## Spontaneous emission at the transparency energy

A PbS film at 77 K is under injection, with quasi-Fermi level separation $\Delta F=F_c-F_v=$ 0.33 eV. Its gain spectrum $g(E)$ is known, and the spontaneous emission rate at the photon energy $E=\Delta F$ is wanted.

**Conventions.** The net gain per length $g$ refers to intensity and is negative for absorption. The rate $r_{sp}(E)$ counts photons emitted inside the film per volume, time and photon energy, into all directions and both polarizations.

**Premises.** Each band has a Fermi distribution at the common temperature $T$, and $g$ contains interband transitions alone. The medium is isotropic, with real index $n$ and the photon mode density of an unbounded medium.

### The relation between the spectra

Let $w$ be the spontaneous emission rate into one mode of energy $E$, and $u$ the absorption rate per photon in that mode. Both are sums over pairs of states with $E_c-E_v=E$. A pair has the same squared matrix element in both sums, with occupation factor $f_c(1-f_v)$ in $w$ and $f_v(1-f_c)$ in $u$. For every pair

$$\frac{f_v(1-f_c)}{f_c(1-f_v)}=e^{(E_c-F_c)/kT}\,e^{-(E_v-F_v)/kT}=e^{(E-\Delta F)/kT}.$$

This ratio depends on $E$ but not on the pair, so $u=w\,e^{(E-\Delta F)/kT}$ with or without $k$-selection.

Stimulated emission has the rate $w$ per photon, so $g=(w-u)n_g/c$, where $n_g=n+E\,dn/dE$. The mode density per volume and energy is $D=n^2n_gE^2/(\pi^2\hbar^3c^3)$, and $r_{sp}=Dw$. Eliminating $w$ gives

$$g(E)=\frac{r_{sp}(E)}{C(E)}\left[1-e^{(E-\Delta F)/kT}\right],\qquad C(E)=\frac{n^2E^2}{\pi^2\hbar^3c^2}.$$

For $E\neq\Delta F$ this can be solved for the emission:

$$r_{sp}=C\,g\,n_{sp},\qquad n_{sp}=\frac{1}{1-e^{(E-\Delta F)/kT}}.$$

### A wrong attempt

**The following argument is wrong.**

1. The emission follows from the gain through $r_{sp}=C\,g\,n_{sp}$.
2. At $E=\Delta F$ the bracket vanishes, so $g(\Delta F)=0$.
3. A product with a zero factor is zero, so $r_{sp}(\Delta F)=0$.

**Wrong answer:** the film emits no photons at $E=\Delta F$.

### The symptom

A model spectrum shows what happens next to $\Delta F$. The film is given an assumed gap $E_g=$ 0.31 eV and an assumed empty-band absorption $\alpha_0(E)=A\sqrt{E/E_g-1}$, with $A=$ 10000 cm⁻¹. The bands are assumed to be mirror images with $k$-selection and quasi-Fermi levels symmetric about midgap. Then $f_c=1-f_v=1/[1+e^{(E-\Delta F)/2kT}]$, and

$$g=\alpha_0(f_c-f_v)=\alpha_0\tanh\frac{\Delta F-E}{4kT}.$$

The index is assumed constant, $n=\sqrt{\varepsilon_\infty}=$ 4.15, with the compiled value $\varepsilon_\infty=$ 17.2 (Pishtshev 2010, temperature not stated).

| $E-\Delta F$ (meV) | $g$ (cm⁻¹) | $n_{sp}$ | $r_{sp}$ (cm⁻³ s⁻¹ meV⁻¹) |
|---|---|---|---|
| −1 | 93.2 | 7.15 | 4.90 × 10²³ |
| 0 | 0 | undefined | 0 (wrong) |
| +1 | −98.0 | −6.15 | 4.49 × 10²³ |

The emission is positive on both sides, yet the attempt puts a zero between them. That zero contradicts the sum for $w$: at $T>0$ every factor $f_c(1-f_v)$ is positive, so $w$ cannot vanish where allowed transitions exist.

### The faulty line

Line 3 is at fault. A zero factor makes a product zero if the other factor is finite, but $n_{sp}$ has a zero denominator at $\Delta F$. The expression is $0/0$ and fixes no value. Reading it as a divergence, because $|n_{sp}|\to\infty$, is the same mistake: it ignores the vanishing of $g$.

### The mended derivation

Let $r_{sp}$ and $C$ be continuous at $\Delta F$, with $C>0$. Since $g(\Delta F)=0$, the slope of the gain there is

$$g'(\Delta F)=\lim_{E\to\Delta F}\frac{r_{sp}(E)}{C(E)}\,\frac{1-e^{(E-\Delta F)/kT}}{E-\Delta F}=-\frac{r_{sp}(\Delta F)}{C(\Delta F)\,kT}.$$

Hence

$$\boxed{r_{sp}(\Delta F)=-\frac{n^2(\Delta F)^2}{\pi^2\hbar^3c^2}\,kT\,g'(\Delta F)}$$

The emission at transparency is set by the slope with which the gain crosses zero. The slope is negative, so the rate is positive.

### The size of the error

In the model, $g'(\Delta F)=-\alpha_0(\Delta F)/(4kT)=$ −95.7 cm⁻¹ meV⁻¹. The boxed result becomes

$$r_{sp}(\Delta F)=\tfrac14\,C(\Delta F)\,\alpha_0(\Delta F),$$

where the factor $\tfrac14$ is $f_c(1-f_v)$ with both factors equal to $\tfrac12$. Its value is 4.70 × 10²³ cm⁻³ s⁻¹ meV⁻¹, which lies between the two neighbouring entries of the table. The wrong answer misses all of it.

The emission $r_{sp}$ passes smoothly through $E=\Delta F$ at a positive value, while the product $C\,g$ changes sign there. Both are plotted against $E-\Delta F$ for the model film, with $T=$ 77 K, $\Delta F=$ 0.33 eV, $E_g=$ 0.31 eV, $A=$ 10000 cm⁻¹ and $n=$ 4.15 held fixed.

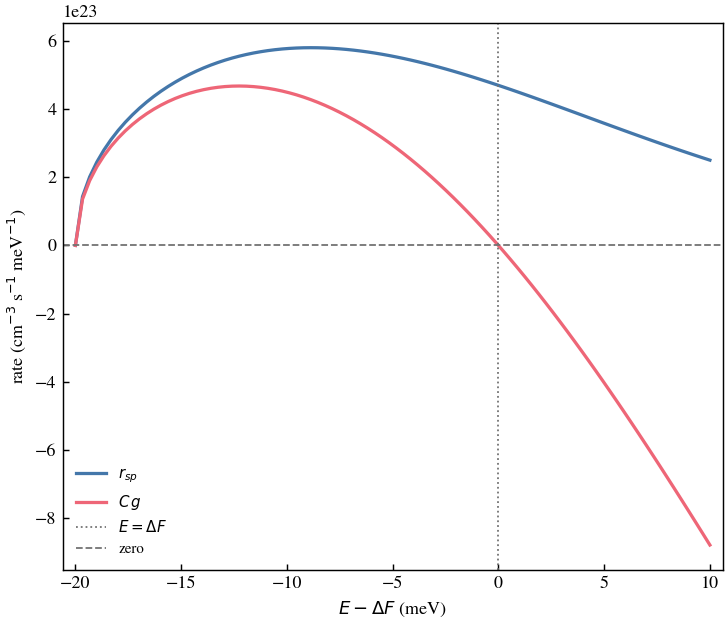

The false zero also spoils the total emission rate if the spectrum is summed from a table. With a spacing $\delta=$ 2 meV and $\Delta F$ as an interior grid point, the trapezoidal sum loses $\delta\,r_{sp}(\Delta F)$. In the model this is 5.87 % of the integral $\int_{E_g}^{\infty}r_{sp}\,dE$, where $r_{sp}=C\alpha_0f_c^2$.